Question

Does a static electric field quench or enhance the emission of randomly oriented CdSe dots on TiO₂?

Each dot in my film can inject its excited electron into TiO₂ at one contact, and the contacts point in random directions. A static field should make injection more favourable in one half of the dots and less favourable in the other half, so the effect linear in the field cancels. How do I calculate the change of emission yield that remains? If the injection rate k follows Marcus theory, can I read the sign off the curvature of k as a function of the driving force? And what changes when the oxide offers a band of acceptor states in place of a single level?

Answer

The curvature of k supplies one of two terms. The other comes from the spread of rates among the orientations and cannot be negative, so the sign also depends on how well injection competes with the other decay channels. The eight problems below derive both terms and evaluate them for a model of the CdSe–TiO₂ contact.

Problem 1. The yield of one emitter in a field

An emitter is excited at time t = 0. Its radiative rate constant is kᵣ, and k₀ is the sum of kᵣ and all nonradiative rate constants other than that of charge transfer. Charge transfer has the rate constant k(ΔG). Here ΔG is the free energy of the charge-separated state minus that of the emitting state, so ΔG < 0 means downhill. Find the emission yield in a static field of magnitude F under these premises:

(a) All decays are of first order, and the transferred electron does not return to the emitting state.

(b) The field shifts ΔG linearly, through the dipole moment Δμ of the charge-separated state minus that of the emitting state. It leaves kᵣ, k₀, the absorption and the other parameters of k unchanged.

(c) The local field is the applied field times a scalar f, which is the same for every orientation.

Solution

By (a) the excited population decays as exp[−(k₀ + k)t]. Photons leave at kᵣ times this population, and integration over all t gives the zero-field yield

Φ = kᵣ/K, with K = k₀ + k.

A dipole moment points from the negative to the positive charge, and its energy in a field is minus the scalar product of the two. Let θ be the angle between the vector Δμ and the field, and let Δμ in the formulas stand for the magnitude. By (b) and (c), ΔG is shifted by

x = −w cos θ, with w = fFΔμ.

The yield of this emitter is therefore

Φ(x) = kᵣ/[k₀ + k(ΔG + x)].   (1)

Because the absorption is unchanged, the relative change of the yield is also the relative change of the emitted photon flux under weak steady excitation.

Problem 2. The isotropic average

Add two premises:

(d) The emitters are identical apart from orientation. The directions of Δμ are uniformly distributed and have equal weight in excitation and detection.

(e) Each emitter keeps its orientation while it decays.

For a smooth function k(ΔG), find the relative change of the mean yield to order F².

Solution

Primes denote derivatives with respect to ΔG at zero field. The rate changes by

δk = k′x + k″x²/2 + …

Insert this into Φ(x)/Φ = 1/(1 + δk/K) = 1 − δk/K + (δk/K)² − … and collect powers of x:

Φ(x)/Φ = 1 − (k′/K)x + [k′²/K² − k″/(2K)]x² + …   (2)

For uniformly distributed directions, c = cos θ is uniform between −1 and 1. All odd powers of c average to zero, and ⟨c²⟩ = ½∫c² dc = 1/3. Hence ⟨x⟩ = 0 and ⟨x²⟩ = w²/3. With ΔΦ = ⟨Φ(x)⟩ − Φ, the result is

ΔΦ/Φ = [(fFΔμ)²/6] [2k′²/(k₀ + k)² − k″/(k₀ + k)].   (3)

The next term is of order F⁴. A positive ΔΦ is called enhancement and a negative one quenching. All statements about the sign below refer to the F² term (3).

The linearity in premise (b) matters at this order. An isotropic polarisability difference Δα would add −Δα(fF)²/2 to x, and through the linear term of (2) it would add Δα(fF)²k′/(2K) to (3). Under (b), Δα = 0.

Problem 3. What the two terms mean

Express (3) through the mean and the variance of the rate over the orientations. Then find how the field changes the decay curve of the ensemble, and recover (3) from that curve.

Solution

To order w², the mean change of the rate and the variance of the rate are

⟨δk⟩ = k″w²/6,  Var(k) = k′²w²/3.

Equation (3) thus reads

ΔΦ/Φ = Var(k)/K² − ⟨δk⟩/K.

The second term says that a higher mean rate lowers the yield. The first term arises because 1/K is convex: an emitter whose rate falls by some amount gains more yield than another loses when its rate rises by the same amount. If premise (e) were replaced by reorientation much faster than the decay, every emitter would decay with the one rate K + ⟨δk⟩, and the variance term would be absent.

With fixed orientations, one emitter gives the signal kᵣ exp(−Kt) exp(−δk t). At fixed t the last factor expands as

exp(−δk t) = 1 − k′t x + (k′²t² − k″t)x²/2 + …

Averaging gives the relative change of the signal I(t) of the ensemble:

ΔI(t)/I(t) = (w²/6)(k′²t² − k″t).   (4)

The curvature term is linear in t and the variance term is quadratic. If k″ > 0 and k′ ≠ 0, the field lowers the signal before the time t* = k″/k′² and raises it afterwards.

The relative change of the yield is the average of (4) with the normalised weight K exp(−Kt). With this weight the mean of t is 1/K and the mean of t² is 2/K². Substitution returns (3), including its factor 2.

Problem 4. The Marcus rate and its derivatives

Let the electron go to a single acceptor level. A classical nuclear coordinate q, in thermal equilibrium at temperature T before the transfer, has the free energy λq² in the emitting state and λ(q − 1)² + ΔG in the charge-separated state. The constant λ is the reorganisation energy. The electronic coupling V is independent of q and weak enough for Fermi's golden rule to apply. Find k, k′ and k″.

Solution

The vertical gap between the two curves is

X = λ(q − 1)² + ΔG − λq² = ΔG + λ − 2λq.

The Boltzmann weight exp(−λq²/k_BT) makes q Gaussian, with mean zero and variance k_BT/(2λ). The gap is then Gaussian too, with mean ΔG + λ and variance

σ² = 2λk_BT.

The golden rule gives k as 2π|V|²/ħ times the probability density of X at X = 0:

k = k_max exp(−u²/2),  u = (ΔG + λ)/σ,   (5)

where k_max = √(2π)|V|²/(ħσ). The normal region is u > 0, the barrierless point is u = 0, and the inverted region is u < 0.

Since d/dΔG = (1/σ) d/du, two differentiations give

k′/k = −u/σ = −(ΔG + λ)/(2λk_BT),

k″/k = (u² − 1)/σ² = [(ΔG + λ)/(2λk_BT)]² − 1/(2λk_BT).   (6)

The curvature is negative for |u| < 1 and positive for |u| > 1. By Problem 3, the field lowers the mean rate in the first range and raises it in the second.

Problem 5. Quenching or enhancement for a single level

Define the transfer efficiency η = k/(k₀ + k) and the ratio R = k_max/k₀. Find the range of ΔG in which the field quenches the emission.

Solution

Write k′/K = η k′/k and k″/K = η k″/k. With (6), the second bracket of (3) becomes [2η²u² − η(u² − 1)]/σ², so

ΔΦ/Φ = P η [1 − (1 − 2η)u²],  with P = w²/(6σ²).   (7)

The condition for quenching is

(1 − 2η)u² > 1.

It requires both u² > 1 and η < 1/2. A positive curvature is therefore necessary for quenching, but it is not sufficient. An emitter that transfers at least half of its excitations is enhanced at every driving force, whatever the sign of k″.

To turn the condition into a range of ΔG, note that η itself depends on u. Put y = k/k₀ = R exp(−u²/2), so that 1 − 2η = (1 − y)/(1 + y). The condition becomes (1 − y)u² > 1 + y, or y < (u² − 1)/(u² + 1), or

R < exp(u²/2) (u² − 1)/(u² + 1).   (8)

For |u| > 1 both factors on the right are positive and increase with |u|, and their product runs from 0 to ∞. For each R there is thus one value u_c > 1 at which the two sides are equal. The emission is enhanced in the window

−λ − u_cσ < ΔG < −λ + u_cσ

and quenched on both sides of it. The window widens as R grows. In the limit R → 0 one has u_c → 1, and the sign of ΔΦ is that of −k″. This is the limit in which the curvature rule of the question holds.

Problem 6. A band of acceptor states

Replace the level by empty states of constant density ρ per unit energy at all energies E ≥ 0 above a band edge. Let ΔG refer to the edge. All the states have the same V, λ and Δμ, and their rates add. Find ΔΦ/Φ and its sign.

Solution

The state at energy E has the rate (5) with ΔG + E in place of ΔG. Define

g(u) = exp(−u²/2)/√(2π),

Q(u) = ½ erfc(u/√2),

so that Q is the integral of g from u to ∞. Integration of ρ times the single-level rate over E gives

k = k_∞ Q(u),  k_∞ = 2π|V|²ρ/ħ.   (9)

This rate rises monotonically towards k_∞ as ΔG becomes more negative, so it has no inverted region.

The field shifts all the states by the same x, and (3) applies unchanged. From dQ/du = −g and dg/du = −ug, with the abbreviation H = g/Q,

k′/k = −H/σ,  k″/k = uH/σ².

With η = k/(k₀ + k) as before, (3) becomes

ΔΦ/Φ = P η H (2ηH − u).   (10)

For u ≤ 0, that is for −ΔG ≥ λ, the last factor is positive and the emission is enhanced.

For u > 0, quenching means u > 2ηH. In the integral for Q the integration variable s exceeds u, so Q is smaller than the integral of (s/u)g(s), which equals g(u)/u. Hence H > u, and quenching again requires η < 1/2.

For the band let R = k_∞/k₀. Then η = RQ/(1 + RQ), and the condition u > 2ηH becomes

1/R > 2g/u − Q.   (11)

The right side has the derivative −g(1 + 2/u²), and it falls from ∞ to 0 as u runs from 0 to ∞. There is thus one threshold u_b > 0. The emission is quenched for ΔG > −λ + u_bσ and enhanced for all more negative ΔG. The quenching that a single level gives in the inverted region has no counterpart for this band.

Problem 7. The energy scales for a CdSe dot on TiO₂

Model the dot as a sphere of assumed radius a = 2 nm. For its static dielectric constant take ε_d = 9.5, the compiled value for wurtzite CdSe at 300 K (Rakita 2019), and treat it as isotropic. Represent the surrounding porous TiO₂ and its filler by a uniform dielectric with the assumed constant ε_m = 15. In this medium the field far from the dot is F = 5 × 10⁶ V/m.

In the emitting state the electron and hole clouds are spherically symmetric about the centre of the dot. Injection leaves the hole unchanged and puts the electron at the contact point on the surface. The reorganisation energy is assumed to be λ = 0.3 eV, and T = 300 K. Find f, w, σ and P.

Solution

Let r be the distance from the centre and γ the polar angle measured from the field. The solution of Laplace's equation that is regular at the centre and tends to the applied field far away has the form

inside: −fFr cos γ,

outside: −Fr cos γ + B cos γ/r².

Continuity of the potential at r = a gives B = (1 − f)Fa³. Continuity of the normal component of the displacement gives ε_d f = ε_m[1 + 2(1 − f)]. Therefore

f = 3ε_m/(ε_d + 2ε_m) = 1.14.

The field inside the sphere is uniform and parallel to the applied field, so premise (c) holds. In a uniform field a spherically symmetric cloud has the energy of a point charge at its centre. Injection therefore amounts to moving the charge −e through the distance a, where e is the elementary charge. The vector Δμ points from the contact to the centre and has the magnitude

Δμ = ea = 96.1 D.

The remaining quantities are

w = fFea = 11.4 meV,

σ = √(2λk_BT) = 125 meV,

P = w²/(6σ²) = 0.139 %.

The field thus shifts u by at most w/σ = 0.0915.

Problem 8. The change of yield of the dot

For the dot of Problem 7 assume k₀ = 0.05 ns⁻¹. Compare two models of the TiO₂ acceptor: a single localised level with the assumed rate k_max = 0.1 ns⁻¹, and a conduction band as in Problem 6 with k_∞ assumed to have the same value. Find the thresholds, and evaluate ΔΦ/Φ for five assumed values of ΔG from −0.05 eV to −0.60 eV. Then repeat the sign analysis for a more strongly coupled contact, with an assumed k_max or k_∞ of 10 ns⁻¹.

Solution

All the numbers that follow belong to these models. For the weaker contact R = 2.0.

For the single level, equality in (8) gives u_c = 1.69. The emission is enhanced for ΔG between −0.510 eV and −0.0897 eV and quenched outside this window.

For the band, equality in (11) gives u_b = 0.811. The emission is quenched for ΔG above −0.199 eV and enhanced below it.

Equations (7) and (10) give:

ΔG (eV) | u | η, level | ΔΦ/Φ, level (%) | η, band | ΔΦ/Φ, band (%)
−0.05 | 2.01 | 0.211 | −0.0391 | 0.0428 | −0.0256
−0.15 | 1.20 | 0.492 | 0.0670 | 0.186 | −0.0252
−0.30 | 0 | 0.667 | 0.0930 | 0.500 | 0.0444
−0.45 | -1.20 | 0.492 | 0.0670 | 0.639 | 0.0288
−0.60 | -2.41 | 0.0990 | −0.0505 | 0.665 | 0.00500

The expansion can be checked against the average of (1) itself,

ΔΦ/Φ = ½∫ [k₀ + k(ΔG)]/[k₀ + k(ΔG − wc)] dc − 1,

with c running from −1 to 1. Numerical integration reproduces each of the ten tabulated changes to within 1 % of its value.

The single level in the second row shows the failure of the curvature rule. There u > 1, so k″ > 0, and the curvature term contributes −0.0309 %. The variance term contributes 0.0979 % and outweighs it. The field raises the mean injection rate and yet raises the yield. By (4), the emission signal is lowered up to t* = 6.42 ns and raised afterwards.

The second and fourth rows have the same single-level result, because (7) is even in u. The band results in these two rows have opposite signs. In the last row the level lies far enough into the inverted region to give quenching, while the band gives enhancement. At this driving force the sign of the field effect distinguishes the two acceptor models.

At which driving forces does the field enhance the emission, and at which does it quench it? The plot shows ΔΦ/Φ against ΔG for the level and for the band at R = 2.0, λ = 0.3 eV and P = 0.139 %, together with the curvature (k″) term of the level alone, which is positive only for |u| < 1. The variance term widens this window of enhancement to the range from −0.510 eV to −0.0897 eV, while the band result changes sign only once, at −0.199 eV.

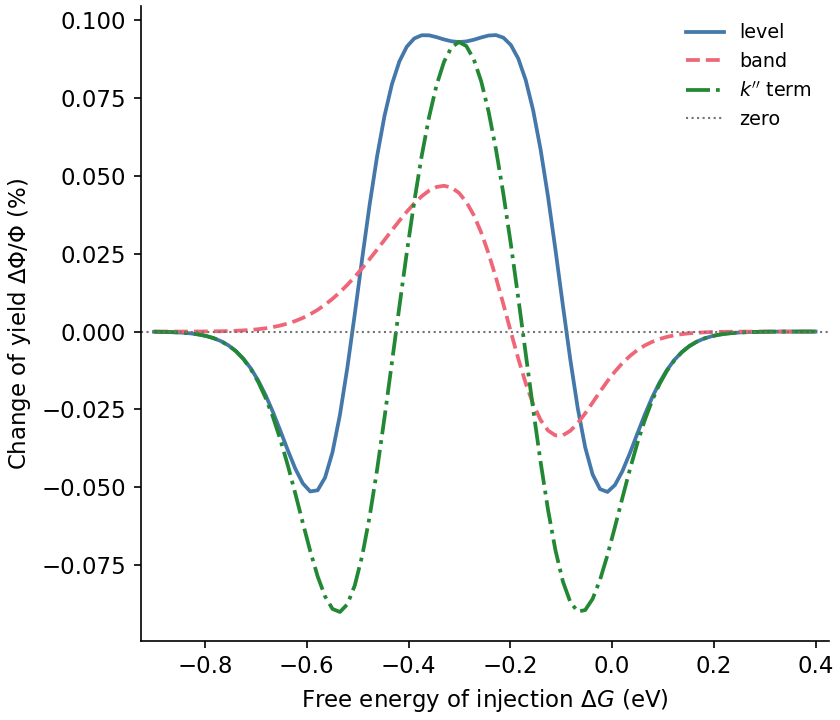

For the stronger contact R = 200. The single-level window of enhancement widens to the range from −0.712 eV to 0.112 eV, which contains all five rows. The band threshold moves to ΔG = 0.0298 eV, which is positive, so in the band model every downhill injection now gives enhancement. In the first row, the stronger coupling raises the injection efficiency into the band from 0.0428 to 0.817. With k′/k and k″/k unchanged, this turns the field effect from a quenching, ΔΦ/Φ = −0.0256 %, into an enhancement, ΔΦ/Φ = 0.510 %.